# Vapour and solid composition of Ga(x)In(1−x)As from chlorides

## Result

Let $x$ be the fraction of cation sites that hold Ga. For a regular solid solution in equilibrium with an ideal gas containing GaCl and InCl,

$$\frac{x}{1-x}\,\exp\!\left[\frac{W(1-2x)}{RT}\right]=\lambda,\qquad \lambda=\frac{K_{\rm Ga}}{K_{\rm In}}\,\frac{p_{\rm GaCl}}{p_{\rm InCl}} .$$

The pressures of As₄, H₂ and HCl cancel.

The smallest cluster with an In-rich mixed environment that reproduces this relation has four cation sites: one open to exchange and three fixed, of which one holds Ga and two hold In. It gives, at $x=1/3$,

$$\lambda=\tfrac12\,e^{W/(3RT)} .$$

## Conventions

- The deposition reactions, with M = Ga or In, are $\mathrm{MCl}+\tfrac14\mathrm{As_4}+\tfrac12\mathrm{H_2}\rightleftharpoons \mathrm{MAs(s)}+\mathrm{HCl}$, with constants $K_{\rm M}$.
- Pressures are equilibrium values at the solid surface, divided by the standard pressure.
- Activities $a_{\rm M}$ of the binaries in the alloy refer to pure solid GaAs and InAs at the same temperature.
- The cations mix at random, and the excess Gibbs energy per mole of cation sites is $Wx(1-x)$, with $W$ independent of $x$.

## The four-site model

Each unlike pair formed by the open site and a fixed site costs $W/3$ per mole of such pairs. Like pairs cost nothing. Pairs among the fixed sites contribute equally to both states of the open site and cancel.

| Open site holds | Unlike pairs | Energy | Statistical weight |
|---|---|---|---|
| Ga | 2 | $2W/3$ | $a_{\rm Ga}\,e^{-2W/(3RT)}$ |
| In | 1 | $W/3$ | $a_{\rm In}\,e^{-W/(3RT)}$ |

Here the gas sets the activities, and the deposition equilibria give $a_{\rm Ga}/a_{\rm In}=\lambda$. The probability of finding Ga on the open site is therefore

$$\theta=\frac{\lambda e^{-W/(3RT)}}{1+\lambda e^{-W/(3RT)}} .$$

The open site represents the alloy when its mean composition equals that of its environment, $\theta=1/3$. Then $\theta/(1-\theta)=1/2$, which gives the closed form stated above.

Fewer fixed sites do not suffice. One fixed site gives an environment of pure Ga or pure In. Two fixed sites can give a mixed environment with $x=1/2$, but it is not In-rich, and $W$ drops out there.

## Numbers at 900 K

Take an assumed interaction parameter $W$ = 12000 J/mol and an assumed ratio $K_{\rm Ga}/K_{\rm In}$ = 20. The values below belong to this model.

| Quantity | Value |
|---|---|
| $W/(RT)$ | 1.60 |
| $\lambda$ from the four-site model | 0.853 |
| $p_{\rm GaCl}/p_{\rm InCl}$ | 0.0427 |
| $p_{\rm GaCl}/(p_{\rm GaCl}+p_{\rm InCl})$ | 0.0409 |
| $x$ from the general relation at this $\lambda$ | 0.3333 |

The last line returns the cluster composition, 1/3.

An ideal solution, $W=0$, would need $\lambda=1/2$ for the same solid. The interaction raises the required ratio $p_{\rm GaCl}/p_{\rm InCl}$ by the factor $e^{W/(3RT)}$ = 1.71. If the gas were kept at $\lambda=1/2$ with the interaction present, the general relation would give $x$ = 0.134.

The pressure ratio $p_{\rm GaCl}/p_{\rm InCl}$ required by the general relation is plotted against the solid composition $x$, for $W$ = 12000 J/mol and for $W=0$, with the temperature fixed at 900 K and $K_{\rm Ga}/K_{\rm In}$ at 20. The interaction raises the required ratio for In-rich solids, including the marked cluster composition $x=1/3$, and lowers it for Ga-rich ones. The two curves cross at $x=1/2$, where $W$ drops out.

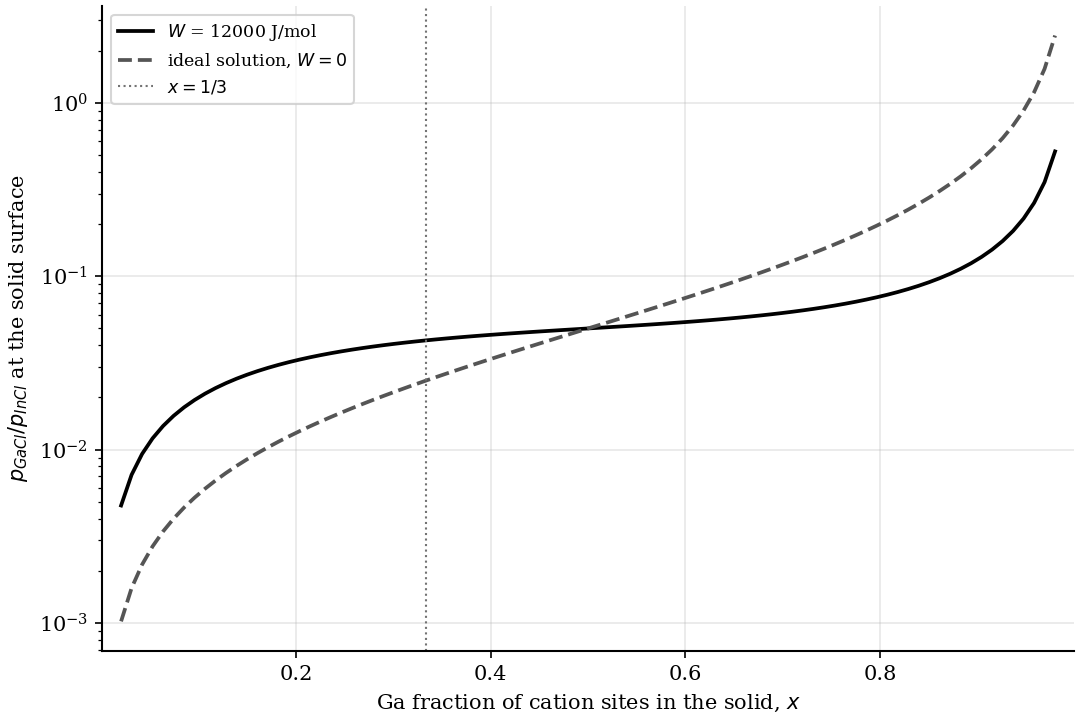

## Proof of the general relation

Equilibrium of each deposition reaction gives

$$a_{\rm M}=K_{\rm M}\,\frac{p_{\rm MCl}\,p_{\rm As_4}^{1/4}\,p_{\rm H_2}^{1/2}}{p_{\rm HCl}} .$$

Both reactions have the same coefficients for As₄, H₂ and HCl, so division leaves $a_{\rm Ga}/a_{\rm In}=\lambda$.

For $n_{\rm G}$ moles of GaAs and $n_{\rm I}$ moles of InAs, with $n=n_{\rm G}+n_{\rm I}$, the Gibbs energy of mixing is

$$\frac{G_{\rm mix}}{RT}=n_{\rm G}\ln\frac{n_{\rm G}}{n}+n_{\rm I}\ln\frac{n_{\rm I}}{n}+\frac{W}{RT}\frac{n_{\rm G}n_{\rm I}}{n} .$$

Differentiation with respect to each amount gives

$$\ln a_{\rm Ga}=\ln x+\frac{W(1-x)^2}{RT},\qquad \ln a_{\rm In}=\ln(1-x)+\frac{Wx^2}{RT} .$$

Since $(1-x)^2-x^2=1-2x$, subtracting the second from the first gives the stated relation.

The logarithm of its left side has the slope

$$\frac{1}{x(1-x)}-\frac{2W}{RT}\ \ge\ 4-\frac{2W}{RT} .$$

For $W<2RT$, which holds for the numbers used here, the slope is positive and each $\lambda>0$ fixes one $x$ between 0 and 1.

## Comparison with the cluster

Let the open site have $m$ fixed partners, $k$ of them Ga, and let each unlike pair cost $W/m$. The energy of Ga minus that of In on the open site is

$$\frac{W}{m}\left[(m-k)-k\right]=W\left(1-\frac{2k}{m}\right).$$

Setting $\theta=k/m=x$ then gives

$$\frac{x}{1-x}=\lambda\,\exp\!\left[-\frac{W(1-2x)}{RT}\right],$$

which is the general relation at every mixed composition $x=k/m$. The four-site model is the case $m=3$, $k=1$. The agreement rests on matching the open site to its environment: at fixed environment $\theta$ rises with $\lambda$, so one value of $\lambda$ satisfies the match.